**Lecturer:** Take a model film of TiSi$_2$ that starts in the phase C49 and can convert to the phase C54 during an anneal. Its grains run through the whole thickness, so the film is a planar map of grains, boundaries and junctions. We use four premises.

1. Three boundaries meet at each junction, and each grain is one piece without holes.
2. The C49 map stays fixed during the anneal until C54 consumes it.
3. Each junction is *active* with probability $p$, where $0<p<1$, independently of the other junctions and of the shape of the map.
4. Every active junction forms a C54 nucleus during the anneal, and no nucleus forms anywhere else.

A line or pad is isolated before the anneal, so C54 cannot grow into it from outside. We call it *untransformed* if it contains no C54 afterwards, and we want the probability $P_0$ of that event.

**Student:** You have left out the growth velocity. A slow front could leave most of a line in C49.

**Lecturer:** That line would still contain some C54. By premise 4, a piece is untransformed if and only if it has no active junction, so $P_0$ contains no velocity. If the front has time to cross the whole piece, $1-P_0$ is the probability of complete conversion. Otherwise it is an upper bound on that probability.

## Problem 1. Junctions per grain

*A patch of film without holes contains $F$ grains, each piece cut off by the rim counting as one. It has $N$ junctions in its interior and $B>0$ points where a single boundary meets the rim. Find $N$, and then the number of junctions per unit area of a large film.*

**Solution.**

**Lecturer:** Regard the boundaries and the rim together as a graph whose vertices are the $N$ junctions and the $B$ rim points. Three edges leave each junction. Three also leave each rim point, namely one boundary and two stretches of rim. Every edge has two ends, so the number of edges $E$ obeys

$$2E=3(N+B).$$

The graph is connected because no grain has a hole. Euler's relation for a connected planar graph, with the outer face left uncounted, reads

$$(N+B)-E+F=1.$$

Eliminating $E$ gives

$$N=2F-2-B. \tag{1}$$

Now take a square of side $\ell$ and let it grow. Define the mean grain area $A$ as the limit of $\ell^2/F$, and assume that $B$ grows no faster than the perimeter. Then $B/F\to0$, so $N/F\to2$, and the junction density is

$$\rho=\frac{2}{A}. \tag{2}$$

**Student:** Two per grain looks too few. A hexagonal grain has six corners.

**Lecturer:** Each corner is shared by three grains, and $6/3=2$. Conversely, the mean number of junctions on a grain's outline is the limit of $3N/F$, which is six for any mixture of shapes that meets our premises.

**Student:** Then take a strip in which every boundary runs straight across from edge to edge. It has many grains and no junction at all.

**Lecturer:** That bamboo structure has $F-1$ boundaries with two rim points each. Thus $B=2(F-1)$, equation (1) gives $N=0$, and $P_0=1$. The rim term cancels the bulk term, so we need a further premise before applying (2) to a line.

## Problem 2. The mean count in a line

*Add a fifth premise: the line is cut from the large film at a uniformly random position, and cutting moves no boundary. Find the mean number $\bar N$ of junctions in a line of width $w$ and length $L$, and the mean number $\mu$ of nuclei.*

**Solution.**

**Lecturer:** Fix the orientation of the line and mark one of its corners. A given junction falls inside the line when the marked corner lies in a certain rectangle of area $wL$. In a film of area $S$ this has probability $wL/S$, apart from junctions near the film's rim, whose share vanishes as $S$ grows. Summing over the $\rho S$ junctions gives

$$\bar N=\frac{2wL}{A},\qquad \mu=p\bar N=\frac{2pwL}{A}. \tag{3}$$

The mean of a sum is the sum of the means, so this step needs no independence between junction positions.

**Student:** That seems to contradict (1). The line holds $wL/A$ grains, so it should have $2wL/A-2-B$ junctions.

**Lecturer:** The $F$ in (1) counts every fragment as a grain, so its mean is larger than $wL/A$. For lines with $B>0$, average (1) over positions and insert (3):

$$\langle F\rangle=\frac{wL}{A}+1+\frac{\langle B\rangle}{2}.$$

Angle brackets denote the average over positions. The extra fragments make up for the rim term, and the two equations agree.

## Problem 3. A known number of junctions

*A line contains $N$ junctions. Find the probability that none is active, and compare it with $e^{-pN}$.*

**Solution.**

**Lecturer:** Each junction is inactive with probability $1-p$. By premise 3 the probabilities multiply:

$$P_0(N)=(1-p)^N=e^{-\lambda N},\qquad \lambda=-\ln(1-p). \tag{4}$$

**Student:** For small $p$ I would expand that to $1-pN$ and stop.

**Lecturer:** That expansion needs $pN\ll1$, and it turns negative once $pN>1$. To allow any $pN$, work on the exponent. Write

$$\lambda-p=\int_0^p\frac{x}{1-x}\,dx .$$

On this interval the integrand lies between $x$ and $x/(1-p)$, so

$$\frac{p^2}{2}\le\lambda-p\le\frac{p^2}{2(1-p)}. \tag{5}$$

The ratio of (4) to $e^{-pN}$ is $e^{-(\lambda-p)N}$. Since $1-y\le e^{-y}\le1$ for $y\ge0$,

$$1-\frac{Np^2}{2(1-p)}\le\frac{(1-p)^N}{e^{-pN}}\le1. \tag{6}$$

At fixed $N$ the exponential is therefore an upper bound on the probability. Its relative error is small when $p\ll1$ and $Np^2\ll1$, and these conditions allow $pN$ to exceed one.

## Problem 4. A fluctuating number of junctions

*The count $N$ varies with the position of the line, with mean $\bar N$ and variance $\sigma^2$. Bound the difference between $P_0$ and $e^{-\mu}$.*

**Solution.**

**Student:** You are about to put $\bar N$ into the exponent. But the average of an exponential differs from the exponential of the average.

**Lecturer:** We shall bound that difference. Activity is independent of the map, so $P_0=\langle e^{-\lambda N}\rangle$. Taylor's theorem about $\bar N$ gives

$$e^{-\lambda N}=e^{-\lambda\bar N}-\lambda e^{-\lambda\bar N}(N-\bar N)+\tfrac12\lambda^2e^{-\lambda\xi}(N-\bar N)^2,$$

where $\xi$ lies between $N$ and $\bar N$. The linear term averages to zero. Because $\xi\ge0$, the factor $e^{-\lambda\xi}$ lies between zero and one. Hence

$$e^{-\lambda\bar N}\le P_0\le e^{-\lambda\bar N}+\tfrac12\lambda^2\sigma^2.$$

The left inequality says that fluctuations at a fixed mean count cannot lower the probability of an empty line.

On the left, apply (6) with $\bar N$ in place of $N$. On the right, use $e^{-\lambda\bar N}\le e^{-\mu}$ together with $\lambda\le p/(1-p)$, which follows from (5). With $\mu=p\bar N$ the result is

$$-\frac{p\,\mu e^{-\mu}}{2(1-p)}\le P_0-e^{-\mu}\le\frac{\mu^2}{2(1-p)^2}\left(\frac{\sigma}{\bar N}\right)^2. \tag{7}$$

At fixed $\mu$, both bounds go to zero as $p\to0$ and $\sigma/\bar N\to0$. In that limit,

$$\boxed{P_0\simeq\exp\left(-\frac{2pwL}{A}\right)} \tag{8}$$

This is the probability that the line has no C54 nucleus. It rests on the five premises, on $p\ll1$ and on $\sigma\ll\bar N$.

## Problem 5. Why the width matters

*Consider a brick-wall map of square grains of side $d$, with alternate rows shifted by $d/2$. A line parallel to the rows has length $L=md/2$ and width $w=(k+f)d$, where $m\ge1$ and $k\ge0$ are integers and $0\le f<1$. Find $\bar N$, $\sigma$ and $P_0$.*

**Solution.**

**Student:** Equation (8) contains the area $wL$ and no separate width. I see no reason to ask that the line be wider than the grains.

**Lecturer:** The width enters through $\sigma$. Each boundary between two rows carries a junction every $d/2$, formed alternately by the row above and the row below. These row boundaries are a distance $d$ apart. The junction density is thus $2/d^2$, which agrees with (2) for $A=d^2$.

Each row boundary inside the line contributes $m$ junctions. A randomly placed line contains $k$ row boundaries with probability $1-f$, and $k+1$ with probability $f$. Therefore

$$\bar N=m(k+f)=\frac{2wL}{d^2},\qquad \sigma^2=m^2f(1-f).$$

Since $f(1-f)\le1/4$,

$$\frac{\sigma}{\bar N}=\frac{\sqrt{f(1-f)}}{k+f}\le\frac{d}{2w}. \tag{9}$$

In this map, a line much wider than the grains meets the condition $\sigma\ll\bar N$. Averaging (4) over the two possible counts gives

$$P_0=(1-f)(1-p)^{mk}+f(1-p)^{m(k+1)}. \tag{10}$$

**Student:** And if the line is narrower than a grain? The mean count is still (3), so a long enough line should find a nucleus.

**Lecturer:** Then $k=0$ and $f=w/d$, and (10) gives $P_0\ge1-w/d$ at any length. That fraction of the lines lies between two row boundaries and has no junction. Equation (8) would tend to zero with increasing length, so the mean count does not determine $P_0$.

For numbers, assume a grain side $d$ = 0.1 µm and an active fraction $p$ = 0.005. Both are assumed parameters of the model, and the results below belong to that model. Compare three lines with the same area of 4 µm², for each of which (8) gives 0.0183.

| $w$ (µm) | $L$ (µm) | $w/d$ | $\sigma/\bar N$ | $P_0$ from (10) |
|---|---|---|---|---|
| 0.05 | 80 | 0.500 | 1 | 0.500 |
| 0.25 | 16 | 2.50 | 0.200 | 0.0243 |
| 1.25 | 3.20 | 12.5 | 0.0400 | 0.0184 |

All three have $f=1/2$, for which (10) becomes

$$P_0=e^{-\lambda\bar N}\cosh(\lambda\sigma).$$

At fixed area the wider line is shorter, so $\sigma=m/2$ is smaller and the hyperbolic cosine moves toward one. The widest line agrees with (8) to better than one percent.

The comparison of (10) with (8) extends to other areas if we keep the three widths and vary the length. The plot shows $P_0$ against $wL$ for $d$ = 0.1 µm and $p$ = 0.005, with the allowed lengths joined by smooth curves. The widest line stays close to (8), the middle one lies increasingly above it, and the line narrower than a grain levels off at $1-w/d$ = 0.50, however long it is made.

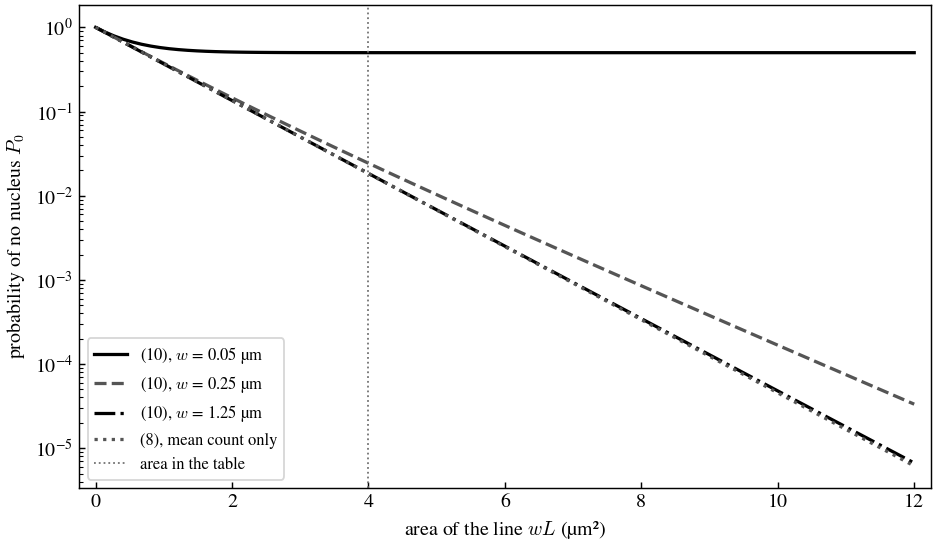

**Student:** You chose a very regular map, and you aligned the line with it.

**Lecturer:** One counterexample suffices to show that a condition beyond the mean is needed. Equation (7) holds for any map that meets the premises, whereas (9) belongs to the brick wall. For another map, $\sigma\ll\bar N$ remains a premise on the width and length of the line.

## Problem 6. The square contact pad

*A square TiSi$_2$ pad has side $a$ = 2 µm, with $d$ and $p$ as assumed above. (a) Find the probability that it has no C54 nucleus, and check (8) against the brick wall. (b) Find the change if the grains conform to the edges of the pad. (c) Find a side for which a randomly placed pad has $P_0$ below $P_*$ = 1 × 10⁻⁶.*

**Solution.**

**Lecturer:** For (a), set $w=L=a$. The mean grain area is $A$ = 0.0100 µm², so the pad has the area of 400 grains. By (3) it contains on average 800 junctions and $\mu$ = 4 nuclei. Equation (8) becomes

$$P_0\simeq\exp\left(-\frac{2pa^2}{A}\right), \tag{11}$$

which equals 0.0183. About one pad in 55 stays untransformed.

**Student:** You have not checked the fluctuation condition for this pad.

**Lecturer:** Align its edges with the brick rows. Its side is $n=a/d$ = 20 grains, so $k=n$, $m=2n$ and $f=0$. The variance vanishes, and a randomly placed pad has $2n^2$ junctions with probability one. Equation (4) then gives 0.0181. This lies 0.998 % below (11), within the 1.01 % allowed by (6).

**Student:** I still object to the fifth premise. If the grains form inside a pad that is already patterned, their boundaries need not ignore its edges.

**Lecturer:** Part (b) replaces that premise with a definite arrangement. Let $n$ complete rows fill the pad, with $n$ even. Half of the rows contain $n$ whole grains. The others contain $n-1$ whole grains and two half grains, so

$$F=n^2+\frac n2 .$$

The row boundaries meet the two sides of the pad at $2(n-1)$ points. The first and last rows add $n-1$ and $n$ rim points, which makes $B=4n-3$. Equation (1) gives

$$N=2n^2-3n+1=(n-1)(2n-1).$$

A direct count agrees, since there are $n-1$ interior row boundaries with $2n-1$ junctions each.

This pad has 741 junctions, and (4) gives $P_0$ = 0.0244. It has lost $3n-1$ junctions compared with the randomly placed pad. That is 7.38 % of the count, and it raises $P_0$ by the factor $(1-p)^{-(3n-1)}$ = 1.34.

**Student:** Then a modest change in the count matters, and your grain size is an assumption too.

**Lecturer:** Equation (11) gives that dependence. The film enters through the ratio $p/A$, and the exponent is proportional to $a^2$. Doubling the grain side or halving the pad side divides the exponent by four. Either change replaces $P_0$ by its fourth root, here 0.368.

For (c), solve (11) for the side at which $P_0=P_*$:

$$a_*=\sqrt{\frac{A}{2p}\ln\frac{1}{P_*}} .$$

This gives $a_*$ = 3.72 µm.

**Student:** But (7) bounds an absolute error. It does not guarantee a small relative error in a probability as low as $P_*$.

**Lecturer:** Then round the side up to a whole number of grains, which gives 3.8 µm. The randomly placed brick-wall pad again has a fixed count, now 2888 junctions. By (6), the exponential is an upper bound on its $P_0$, so the target is met. Equation (4) gives $P_0$ = 5.2 × 10⁻⁷.

On the brick-wall map, a randomly placed pad aligned with the rows and of side 3.8 µm therefore meets the target. The pad of side 2 µm misses it: by (11), it has no C54 nucleus with a probability of 1.83 %.